# Chlorine uptake on ion-damaged silicon: saturation with unequal sites

## Question

An ion-damaged silicon surface is exposed to chlorine in the modification step of an etch cycle. It is modelled as a large set of sites under these premises.

- Each site is either unmodified or chlorinated, and all sites are unmodified at time $t=0$.
- An unmodified site with rate constant $\kappa\ge 0$ is chlorinated in the next short interval $dt$ with probability $\kappa\,dt$, whatever the state of the other sites.
- A chlorinated site stays chlorinated during the exposure.
- The damage enters through a spread of $\kappa$ from site to site. Each site keeps its own $\kappa$ throughout the exposure.

Angle brackets denote the average over all sites at $t=0$. The mean rate constant $k=\langle\kappa\rangle$ is finite and positive. The expected unmodified fraction is $u(t)$, so the expected chlorine coverage is $1-u(t)$. If all sites share the rate constant $k$, the uptake is called Langmuir uptake.

**(a)** Show that $u(t)\ge e^{-kt}$, and find when equality holds. For rate constants that follow a gamma distribution of shape $m>0$ and mean $k$, show that

$$u(t)=\left(1+\frac{kt}{m}\right)^{-m}.$$

Find the behaviour at long times and the limit $m\to\infty$. [12 marks]

**(b)** Derive the same results by a second method, which follows the sites that are still unmodified. [12 marks]

**(c)** State what each route assumes. [4 marks]

**(d)** Decide whether the bound in (a) implies a power-law tail. [3 marks]

**(e)** Evaluate the exposure needed for a prescribed unmodified fraction, and find $m$ from a late reading. [6 marks]

The gamma distribution is written with the time $\tau=m/k$ as

$$p(\kappa)=\frac{\tau^m}{\Gamma(m)}\,\kappa^{m-1}e^{-\tau\kappa},\qquad \kappa>0 .$$

## (a) First derivation: average over the sites

### Survival of one site

Let $s(t)$ be the probability that a site with rate constant $\kappa$ is still unmodified. The premises give $ds/dt=-\kappa s$ with $s(0)=1$, so $s=e^{-\kappa t}$. The expected unmodified fraction is the average of this probability over the sites:

$$u(t)=\langle e^{-\kappa t}\rangle .$$

### The bound

The function $g(y)=e^y-1-y$ has the derivative $e^y-1$, which is negative for $y<0$ and positive for $y>0$. Its minimum is therefore $g(0)=0$, and

$$e^y\ge 1+y,$$

with equality at $y=0$ alone. Put $y=-(\kappa-k)t$ and multiply by $e^{-kt}$:

$$e^{-\kappa t}\ge e^{-kt}\left[1-(\kappa-k)t\right].$$

The right side is the tangent to $e^{-\kappa t}$, taken as a function of $\kappa$, at $\kappa=k$. On averaging, the term with $\kappa-k$ vanishes because $\langle\kappa\rangle=k$. Hence

$$u(t)\ge e^{-kt}.$$

This is Jensen's inequality for the convex function $e^{-\kappa t}$.

For $t>0$, equality requires that the difference between the two sides of the tangent inequality averages to zero. That difference is nowhere negative, so it must vanish with probability one, which means $\kappa=k$ with probability one. Any real spread of rate constants thus leaves more sites unmodified than identical sites of the same mean would.

### The gamma distribution

The moments of $p$ follow from the substitution $z=\tau\kappa$:

$$\langle\kappa^n\rangle=\frac{\Gamma(m+n)}{\Gamma(m)\,\tau^n}.$$

For $n=1$ this is $m/\tau=k$, as required. For $n=2$ it is $m(m+1)/\tau^2$, so the variance is $m/\tau^2=k^2/m$. The relative standard deviation of the rate constants is $1/\sqrt m$, and a small $m$ describes a wide spread.

The unmodified fraction is

$$u(t)=\frac{\tau^m}{\Gamma(m)}\int_0^\infty \kappa^{m-1}e^{-(\tau+t)\kappa}\,d\kappa .$$

With $z=(\tau+t)\kappa$ the integral becomes $\Gamma(m)/(\tau+t)^m$. Therefore

$$u(t)=\left(\frac{\tau}{\tau+t}\right)^m=\left(1+\frac{kt}{m}\right)^{-m}.$$

### Long times

Take out the factor $(t/\tau)^{-m}$:

$$u(t)=\left(\frac{\tau}{t}\right)^m\left(1+\frac{\tau}{t}\right)^{-m}.$$

At fixed $m$ the second factor tends to 1 as $t\to\infty$. The tail is the power law $u\simeq(\tau/t)^m=(m/kt)^m$. The ratio $u/e^{-kt}$ grows without limit, because $e^{kt}$ outgrows every power of $t$.

### Large shape parameter

For $w\ge 0$ the logarithm satisfies

$$w-\frac{w^2}{2}\le\ln(1+w)\le w .$$

All three expressions vanish at $w=0$. Their derivatives are $1-w$, $1/(1+w)$ and $1$, and they stand in the same order, since $(1-w)(1+w)=1-w^2\le 1$. Set $w=kt/m$, multiply by $-m$ and exponentiate:

$$e^{-kt}\le u(t)\le e^{-kt}\exp\!\left[\frac{(kt)^2}{2m}\right].$$

At fixed $t$ the last factor tends to 1 as $m\to\infty$, so $u(t)\to e^{-kt}$ and Langmuir uptake returns. The same line gives a sufficient condition for the Langmuir form to hold with small relative error at a finite $m$: $(kt)^2\ll 2m$.

## (b) Second derivation: follow the survivors

### Rate equation for the unmodified population

Let $n(\kappa,t)\,d\kappa$ be the fraction of all sites that are unmodified at time $t$ and have rate constants between $\kappa$ and $\kappa+d\kappa$. For a discrete set of rate constants, sums replace the integrals below. The population obeys

$$\frac{\partial n}{\partial t}=-\kappa n,\qquad u=\int_0^\infty n\,d\kappa .$$

Integration over $\kappa$ gives

$$\frac{du}{dt}=-q(t)\,u,\qquad q(t)=\frac{1}{u}\int_0^\infty\kappa n\,d\kappa .$$

Here $q(t)$ is the mean rate constant of the sites that are still unmodified, and $q(0)=k$.

### The bound

Assume that $\langle\kappa^2\rangle$ is finite. Since $n$ does not grow with time, the integral of $\kappa^2n$ stays finite, and $q$ may be differentiated under the integral sign:

$$\frac{dq}{dt}=-\frac{1}{u}\int_0^\infty\kappa^2n\,d\kappa-\frac{1}{u^2}\frac{du}{dt}\int_0^\infty\kappa n\,d\kappa .$$

The first term is minus the mean square of $\kappa$ among the survivors. In the second, $du/dt=-qu$ and the integral equals $qu$, so the term is $+q^2$. Hence

$$\frac{dq}{dt}=-V(t),$$

where $V(t)\ge 0$ is the variance of $\kappa$ among the survivors. Sites with large $\kappa$ leave the unmodified population first, and the mean rate constant of the remainder falls at a rate equal to their variance.

It follows that $q(t)\le k$. Integration of $d\ln u/dt=-q$ from $u(0)=1$ yields

$$\ln u(t)=-\int_0^t q(t')\,dt'\ge -kt ,$$

which is the bound $u\ge e^{-kt}$. Equality at some $t>0$ requires $q=k$ throughout the interval from 0 to $t$. Then $V=0$ there, including at $t=0$, and all sites have $\kappa=k$ with probability one. Conversely, if all sites have $\kappa=k$, then $q=k$ at all times and equality holds.

### The gamma distribution

For each $\kappa$ the rate equation has the solution $n=p(\kappa)\,e^{-\kappa t}$. The logarithmic derivative of the gamma density then gives

$$\kappa\,\frac{\partial n}{\partial\kappa}=\left[m-1-(\tau+t)\kappa\right]n .$$

Integrate both sides over $\kappa$. On the left, integration by parts gives the boundary term $\kappa n$ minus the integral of $n$. The boundary term vanishes at $\kappa\to 0$, where $\kappa n$ is proportional to $\kappa^m$ with $m>0$, and at $\kappa\to\infty$, where $n$ decays exponentially. The result is

$$-u=(m-1)u-(\tau+t)\,q\,u .$$

Division by $u$ gives the mean rate constant of the survivors without evaluating a gamma integral:

$$q(t)=\frac{m}{\tau+t}=\frac{k}{1+kt/m}.$$

The unmodified fraction follows by integration:

$$u(t)=\exp\!\left[-\int_0^t\frac{m}{\tau+t'}\,dt'\right]=\left(\frac{\tau}{\tau+t}\right)^m=\left(1+\frac{kt}{m}\right)^{-m}.$$

Two consequences come with this route. First, $V=-dq/dt=m/(\tau+t)^2=q^2/m$, so the relative spread of the survivors stays at $1/\sqrt m$ while their mean rate constant falls. Second, $q=k\,u^{1/m}$, so the uptake obeys the closed equation

$$\frac{du}{dt}=-k\,u^{1+1/m}.$$

Sites that are each of first order thus act together like a single population with reaction order $1+1/m$.

### Long times

On a plot of $\ln u$ against $\ln t$ the slope is

$$\frac{d\ln u}{d\ln t}=-t\,q(t)=-\frac{mt}{\tau+t}.$$

It reaches half its final value at $t=\tau$ and tends to $-m$ as $t\to\infty$. The prefactor follows from the solution for $u$: $t^m u=[\tau t/(\tau+t)]^m\to\tau^m$. This is the tail $u\simeq(m/kt)^m$ again.

### Large shape parameter

The rate $q(t')$ decreases with $t'$, so its integral from 0 to $t$ lies between $t\,q(t)$ and $t\,q(0)$:

$$\frac{kt}{1+kt/m}\le-\ln u(t)\le kt .$$

At fixed $t$ both ends meet at $kt$ as $m\to\infty$, and $u\to e^{-kt}$.

The power law and the Langmuir limit are compatible because the tail moves away. Its onset time $\tau=m/k$ grows in proportion to $m$, and the unmodified fraction at that time is $u(\tau)=2^{-m}$, which tends to zero.

## (c) What each route assumes

**Both routes** use the premises of the question: one irreversible first-order event per site, no influence between sites, a fixed $\kappa$ for each site, and an unmodified surface at the start. In both, $k$ is the mean over all sites at $t=0$, not the mean over the survivors at a later time.

Both routes give the expected fraction. For $N$ independent sites the observed fraction has the variance $\sum_i s_i(1-s_i)/N^2$, where $s_i$ is the survival probability of site $i$. As $s_i(1-s_i)\le 1/4$, this variance is at most $1/(4N)$. A finite sample may therefore fall below $e^{-kt}$ by chance, while its expectation may not.

Constant gas conditions can be relaxed in one way. If every rate constant is multiplied by the same function of time $f(t)\ge0$, the survival probability becomes $e^{-\kappa\theta}$ with $\theta=\int_0^t f\,dt'$. All results then hold with $\theta$ in place of $t$.

**The first route** needs a finite mean $k$ for the bound and no higher moment. For the gamma distribution it needs the full density, its normalisation and the gamma integral.

**The second route**, as written, needs a finite second moment, because it differentiates the mean rate constant of the survivors down to $t=0$. For the gamma distribution it needs a density that is differentiable for $\kappa>0$ and a boundary term that vanishes. In return it gives the survivors' mean rate constant and its decline.

## (d) The bound does not imply a power law

A counterexample suffices. Let half of the sites have the rate constant $k-\delta$ and half $k+\delta$, with $0<\delta<k$. The mean is $k$, and

$$u(t)=\tfrac12\left[e^{-(k-\delta)t}+e^{-(k+\delta)t}\right]=e^{-kt}\cosh(\delta t).$$

Since $\cosh(\delta t)>1$ for $t>0$, the bound holds with strict inequality. At long times $u\simeq\tfrac12e^{-(k-\delta)t}$, which is an exponential tail set by the slow sites. The power law of part (a) comes from the gamma density, which behaves as $\kappa^{m-1}$ near $\kappa=0$ and so contains sites with arbitrarily small rate constants.

## (e) Numerical application

### Unmodified fraction after a given exposure

Take a model surface with an assumed mean rate constant $k$ = 2 s⁻¹ and two assumed shape parameters, $m$ = 2 for a wide spread and $m$ = 50 for a narrow one. The relative standard deviations $1/\sqrt m$ are 0.707 and 0.141. The numbers below are results of this model, not properties of silicon.

| Exposure (s) | $u$, identical sites | $u$, $m$ = 50 | $u$, $m$ = 2 |
|---|---|---|---|
| 1 | 0.135 | 0.141 | 0.250 |
| 4 | 3.35 × 10⁻⁴ | 5.99 × 10⁻⁴ | 0.0400 |
| 9 | 1.52 × 10⁻⁸ | 2.10 × 10⁻⁷ | 0.0100 |

In each row the fraction rises from left to right, as the bound and the widening spread require. The onset time $\tau=m/k$ of the power law is 1 s for the wide spread and 25 s for the narrow one.

### Exposure for a prescribed fraction

Let the unmodified fraction at the end of the exposure be $\varepsilon$. For identical sites $e^{-kt}=\varepsilon$ gives

$$t_{\mathrm L}=\frac{1}{k}\ln\frac1\varepsilon .$$

For the gamma distribution $(1+kt/m)^{-m}=\varepsilon$ gives

$$t_m=\frac{m}{k}\left(\varepsilon^{-1/m}-1\right).$$

With $\varepsilon$ = 0.01, identical sites need 2.30 s. The narrow spread needs 2.41 s and the wide spread 9 s, which is 3.91 times the Langmuir value.

Identical sites are compared with the narrow spread ($m$ = 50) and the wide spread ($m$ = 2) in the figure, which shows $u$ on a logarithmic scale against the exposure $t$ at fixed $k$ = 2 s⁻¹. The curves for identical sites and the narrow spread cross the level $\varepsilon$ = 0.01 close together and separate clearly only below it. The curve for the wide spread flattens early and reaches this level much later.

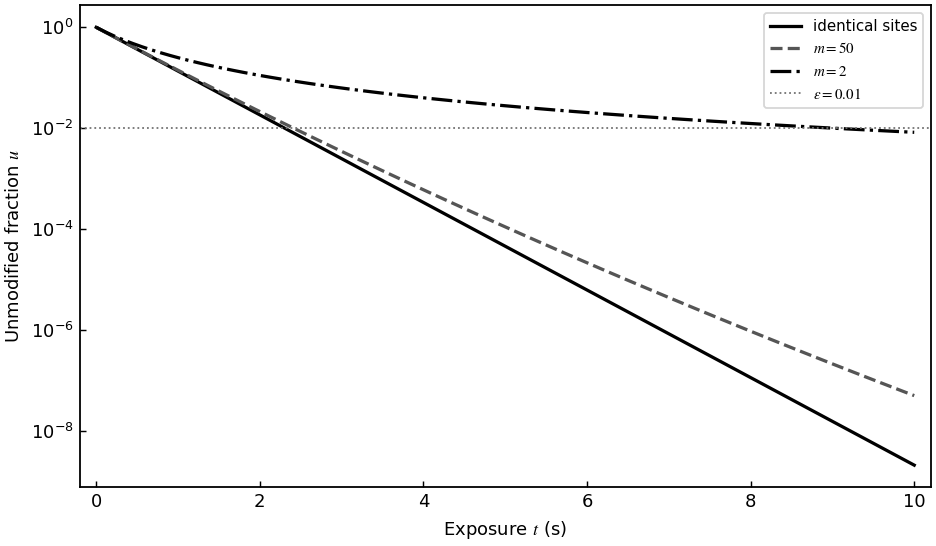

Suppose that the removal step takes the same amount of silicon from each chlorinated site and none from an unmodified one. The amount removed in this cycle is then $1-u$ times its saturation value, and $\varepsilon$ is the relative shortfall.

### Shape parameter from a late reading

The early uptake determines $k$ but not $m$: differentiation at $t=0$ gives $u'(0)=-k$ for every $m$. The second derivative is $k^2(1+1/m)$, against $k^2$ for identical sites, so the curves separate as

$$u(t)-e^{-kt}=\frac{k^2t^2}{2m}+O(t^3).$$

A late reading determines $m$ uniquely. To show this, write $-\ln u=m\ln(1+kt/m)$ and $w=kt/m$. At fixed $t>0$,

$$\frac{\partial(-\ln u)}{\partial m}=\ln(1+w)-\frac{w}{1+w}.$$

The right side vanishes at $w=0$ and has the derivative $w/(1+w)^2>0$ for $w>0$, so it is positive. Hence $u$ falls steadily as $m$ grows, from 1 in the limit $m\to0$ to $e^{-kt}$ in the limit $m\to\infty$. Each reading between these limits belongs to one value of $m$.

Let a made-up reading give an unmodified fraction of 0.05 after 3 s, with the same assumed $k$. Identical sites would give 0.00248, which lies below the reading, so a solution exists. Solving $(1+kt/m)^{-m}=u$ numerically for $m$ gives $m$ = 2.38, and the relative standard deviation of the rate constants is 0.648.